# Stefan's rule for a pair-bonded crystal: limits and scaling

## Premises and the rule

I want the surface energy $\gamma$ of a molecular crystal from its heat of sublimation, and I want to know which parameters can move the answer. The premises are these.

- The molecules sit on an fcc lattice with nearest-neighbour distance $d$.
- The energy is a sum over pairs. A first-neighbour bond is worth $\varepsilon_1>0$, a second-neighbour bond $\varepsilon_2=\eta\,\varepsilon_1$ with $\eta\ge 0$, and I drop farther pairs at first.
- $\gamma$ is the static energy per area of one face, with the molecules held at their bulk positions when the crystal is cut.

Each molecule has 12 first and 6 second neighbours, and each bond is shared by two molecules. The molar static cohesive energy is therefore

$$E=\tfrac12 N_A(12\,\varepsilon_1+6\,\varepsilon_2).$$

Let $n_1$ and $n_2$ be the numbers of bonds cut per surface cell, where a cell holds one molecule of each layer. One cut makes two faces, so each face pays half of the broken bonds:

$$\gamma A_m=\tfrac12 N_A(n_1\varepsilon_1+n_2\varepsilon_2)=sE,\qquad s=\frac{n_1+n_2\eta}{12+6\eta}.$$

Here $A_m$ is the area covered by one mole of surface cells. With $V_m$ the molar volume,

$$A_m=f\,N_A^{1/3}V_m^{2/3}.$$

The volume per molecule is $d^3/\sqrt2$. A close-packed (111) cell has area $\sqrt3\,d^2/2$, which gives $f=\sqrt3\cdot2^{-2/3}=$ 1.091.

To find $n_1$ and $n_2$ I count the neighbour vectors that point out of the crystal, each weighted by the number of layer spacings it climbs. The weight is needed because a bond that climbs two layers can start from either of two layers and still cross the cut.

| Face | $n_1$ | $n_2$ | Cell area | $f$ |
|---|---|---|---|---|
| (111) | 3 | 3 | $\sqrt3\,d^2/2$ | 1.091 |
| (100) | 4 | 2 | $d^2$ | 1.260 |
| (110) | 6 | 4 | $\sqrt2\,d^2$ | 1.782 |

For $\eta=0$, the (111) and (100) faces cut bonds of the top layer alone. If $Z$ is the bulk coordination and $Z_s$ that of a surface molecule, then $s=(Z-Z_s)/Z$, which is $1/4$ for (111) and $1/3$ for (100). On (110) a top molecule loses 5 neighbours and a second-layer molecule loses 1. The count that belongs in the rule is then 6, not $Z-Z_s=5$, and $s=1/2$.

## Dimensional analysis

The static problem contains one energy, $e=E/N_A$, and one volume, $v=V_m/N_A$. The one combination with the dimension of energy per area is $e/v^{2/3}$, so

$$\gamma=\frac{s}{f}\,\frac{e}{v^{2/3}}.$$

The prefactor $s/f$ can depend on the face and on $\eta$, and on nothing else in the premises.

Two consequences follow at once. At fixed $v$, $\gamma$ is linear in $E$. At fixed $E$, it falls as $V_m^{-2/3}$, and doubling the molar volume multiplies $\gamma$ by 0.630. Neither variable has a crossover, because the static problem has no second energy scale or length scale to compare with. A crossover needs another dimensionless parameter. I have three: the bond ratio $\eta$, the reduced temperature $T/\theta$ that enters when $E$ is taken from a measured heat, and the number of layers $L$ in a film.

## Range of the attraction

For (111),

$$s_{111}=\frac{1+\eta}{4+2\eta}.$$

This is a weighted mean of $1/4$ (first shell, weight 12) and $1/2$ (second shell, weight $6\eta$). The two ends are

$$s_{111}=\tfrac14+\tfrac{\eta}{8}+O(\eta^2)\quad(\eta\to0),\qquad s_{111}=\tfrac12-\tfrac{1}{2\eta}+O(\eta^{-2})\quad(\eta\to\infty).$$

The midpoint $3/8$ is reached at $\eta=2$, where both shells contribute equally to $E$. The upper end is a formal limit of the bond count.

For (100) the result is $s_{100}=(4+2\eta)/(12+6\eta)=1/3$ at every $\eta$. Its two shells have the same ratio of cut bonds to total bonds, so this face has no crossover in $\eta$.

The order of the two faces does change. At fixed $\varepsilon_1$, $\eta$ and $d$,

$$\frac{\gamma_{111}}{\gamma_{100}}=\frac{\sqrt3\,(1+\eta)}{2+\eta}.$$

The ratio rises with $\eta$ from $\sqrt3/2$ and passes 1 at $\eta_c=(\sqrt3-1)/2=$ 0.366. Below $\eta_c$ the (111) face is the cheaper of the two.

What do the dropped pairs do? Suppose the bond energy falls as $r^{-p}$, and smear the distant molecules into a uniform density. The number of pairs between $r$ and $r+dr$ grows as $r^2\,dr$. The number that cross a plane carries a further factor $r$, from the height climbed. The tails beyond a cutoff $R_c$ then scale as

$$\text{bulk: }\int_{R_c}^{\infty}r^{2-p}\,dr,\qquad \text{surface: }\int_{R_c}^{\infty}r^{3-p}\,dr.$$

The bulk sum needs $p>3$ and the surface sum needs $p>4$. For $3<p\le4$ the cohesive energy is finite while the surface energy grows without bound as the cutoff is removed. For $p=6$ the bulk tail falls as $R_c^{-3}$ and the surface tail as $R_c^{-2}$, so the surface sum converges more slowly.

A smeared shell of radius $r$ has the ratio $r/(4h)$ of cut bonds to total bonds, where $h=\sqrt{2/3}\,d$ is the (111) layer spacing. The factor comes from the mean of $|\cos\vartheta|$ over a sphere, which is $1/2$, and from counting outward vectors alone. A shell with $r>4sh$ therefore raises $s$.

## Temperature: from a measured heat to $E$

The rule wants the static energy $E$, but a calorimeter gives the enthalpy of sublimation $\Delta H(T)$. To connect them I add four premises:

- the gas is ideal;
- the crystal's $PV_m$ is set to zero;
- the centres of mass vibrate as Einstein oscillators of temperature $\theta$ at fixed volume;
- rotation and internal vibration carry the same energy in both phases.

The gas contributes $\tfrac52RT$, and three oscillators per molecule contribute $\tfrac32R\theta\coth(\theta/2T)$. Hence

$$E=\Delta H(T)+R\tau,\qquad \tau=\tfrac32\theta\coth\frac{\theta}{2T}-\tfrac52T,$$

and the rule in terms of the measured heat is

$$\gamma A_m=s\,\bigl[\Delta H(T)+R\tau(T)\bigr].$$

The uncorrected form $\gamma A_m=s\,\Delta H$ is the limit $R\tau\ll\Delta H$. The limits of $\tau$ are

$$\tau\simeq\tfrac32\theta-\tfrac52T+3\theta e^{-\theta/T}\quad(T\ll\theta),\qquad \tau\simeq\tfrac12T+\frac{\theta^2}{4T}\quad(T\gg\theta).$$

Cold, the correction is the zero-point energy less the gas enthalpy. Hot, it is half an $RT$, because the crystal holds $3RT$ and the gas $\tfrac52RT$.

Since $\coth y>1/y$ for $y>0$, I get $\tau>3T-\tfrac52T>0$ at every $T>0$. Under these premises the uncorrected rule underestimates $\gamma$ at all temperatures.

The crossover is the minimum of $\tau$, where the crystal's heat capacity equals the $\tfrac52R$ of the gas. With $x=\theta/T$ the condition is

$$\frac{x^2e^x}{(e^x-1)^2}=\frac56.$$

The root gives $T=$ 0.670$\,\theta$. The two-term hot form puts the minimum at $\theta/\sqrt2=$ 0.707$\,\theta$.

The full $\tau$ is compared with its cold and hot forms, all in units of $\theta$ and against $T/\theta$, so that no parameter is left to fix. The full curve leaves the cold form as $T$ rises and approaches the hot form from below, with its minimum at the marked $T=$ 0.670$\,\theta$. The cold form keeps falling and misses this minimum, while the hot form has one at a slightly higher temperature.

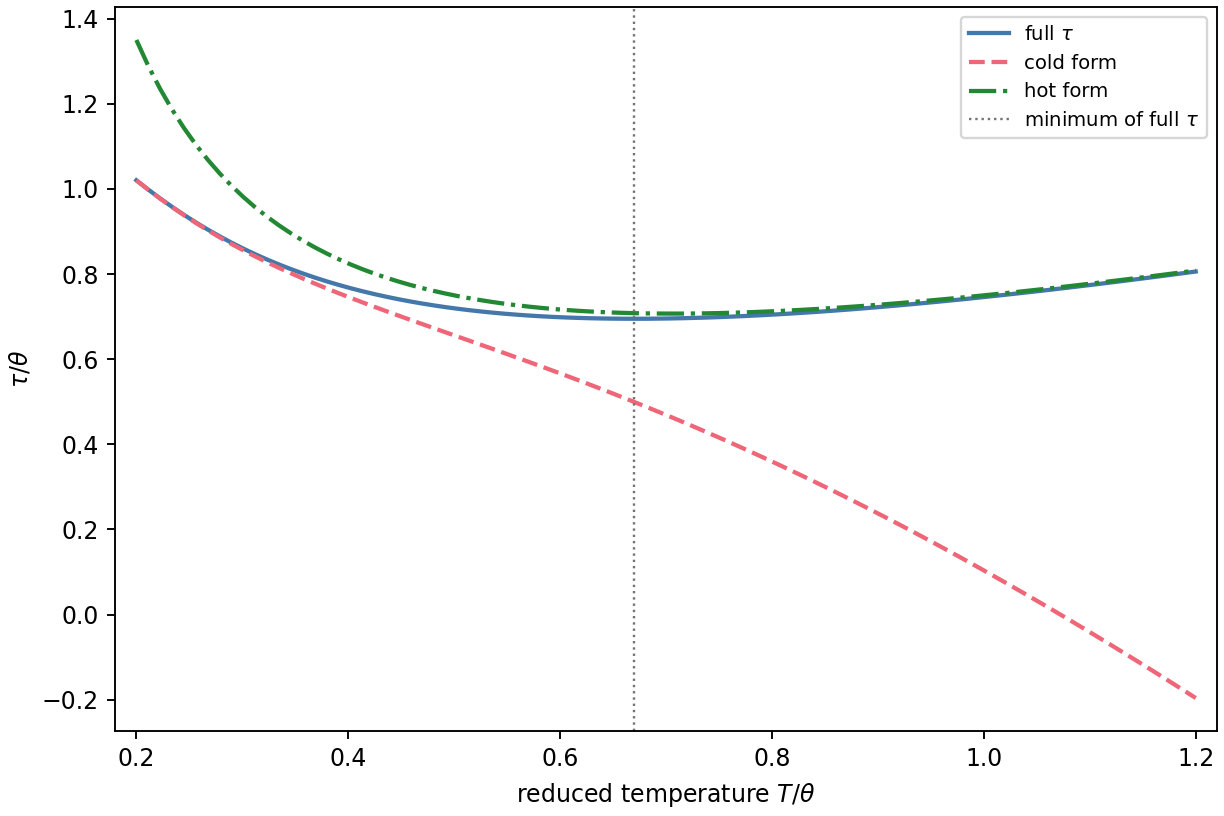

A heat of vaporisation needs one more step. At a common temperature, and with the same ideal-gas state, the heats add: $\Delta H_{\rm sub}=\Delta H_{\rm fus}+\Delta H_{\rm vap}$. Entering $\Delta H_{\rm vap}$ in place of $\Delta H_{\rm sub}$ thus removes $s\,\Delta H_{\rm fus}$ from $\gamma A_m$ of the crystal.

## Thickness

A free (111) film of $L$ layers has two faces. Both bond shells link adjacent layers at most, so the two faces don't interact, and the static cohesive energy per mole is

$$E_L=E\left(1-\frac{2s}{L}\right),\qquad L\ge1.$$

For a thick film the leading correction is $-2sE/L$. At the thin end, a single layer keeps the fraction $1-2s=1/(2+\eta)$. A fraction $\phi$ of $E$ is lost at $L=2s/\phi$, so half is lost at $L=4s$, which is one layer for $\eta=0$.

On (100) a second-neighbour bond can climb two layers. The same formula with $s=1/3$ then holds for $L\ge2$. A single (100) layer is bound more strongly than the formula says, by $\varepsilon_2$ per molecule.

## Numbers for a methane-like model crystal

I take a molecular mass of 16.04 amu, that of CH$_4$, and treat each molecule as one centre on the fcc lattice. The remaining inputs are assumed: density 0.5 g/cm³, heat of sublimation 9 kJ/mol at 75 K, Einstein temperature 100 K, and attraction exponent $p=$ 6. The results belong to this model.

**Geometry.** The molar volume is 32.1 cm³/mol, the neighbour distance is $d=$ 0.422 nm, and the layer spacing is $h=$ 0.345 nm.

**Range.** Second neighbours are $\sqrt2$ times farther away, so $\eta=2^{-p/2}=$ 0.125. This lies below $\eta_c$, so (111) is cheaper than (100). The fraction is $s_{111}=$ 0.265. The third shell, at $\sqrt3\,d$, lies beyond $4sh=$ 0.365 nm, so in the smeared estimate the dropped tail would raise $s_{111}$.

**Temperature.** At 75 K I find $\tau=$ 69.9 K. The hot form gives 70.8 K and the cold form 41.6 K, so the hot form is the closer one here. The correction is $R\tau=$ 0.581 kJ/mol and $E=$ 9.58 kJ/mol. Leaving it out would lower $\gamma$ by 6.1 percent. The minimum of $\tau$ falls at 67.0 K.

**Surface energies**, with $E$ held fixed while $\eta$ is switched on:

| Face | $\gamma$ for $\eta=0$ (mJ/m²) | $\gamma$ for the model $\eta$ (mJ/m²) |
|---|---|---|
| (111) | 25.7 | 27.3 |
| (100) | 29.7 | 29.7 |
| (110) | 31.5 | 32.2 |

**Thickness.** A single (111) layer keeps 0.471 of $E$, and ten layers keep 0.947. The surface loss $2sE/L$ equals the bulk thermal correction $R\tau$ at

$$L^*=\frac{2sE}{R\tau},$$

which is 8.73 layers, or a thickness $L^*h$ of 3.01 nm. In thinner films the missing bonds shift the cohesive energy by more than $R\tau$, and in thicker films by less.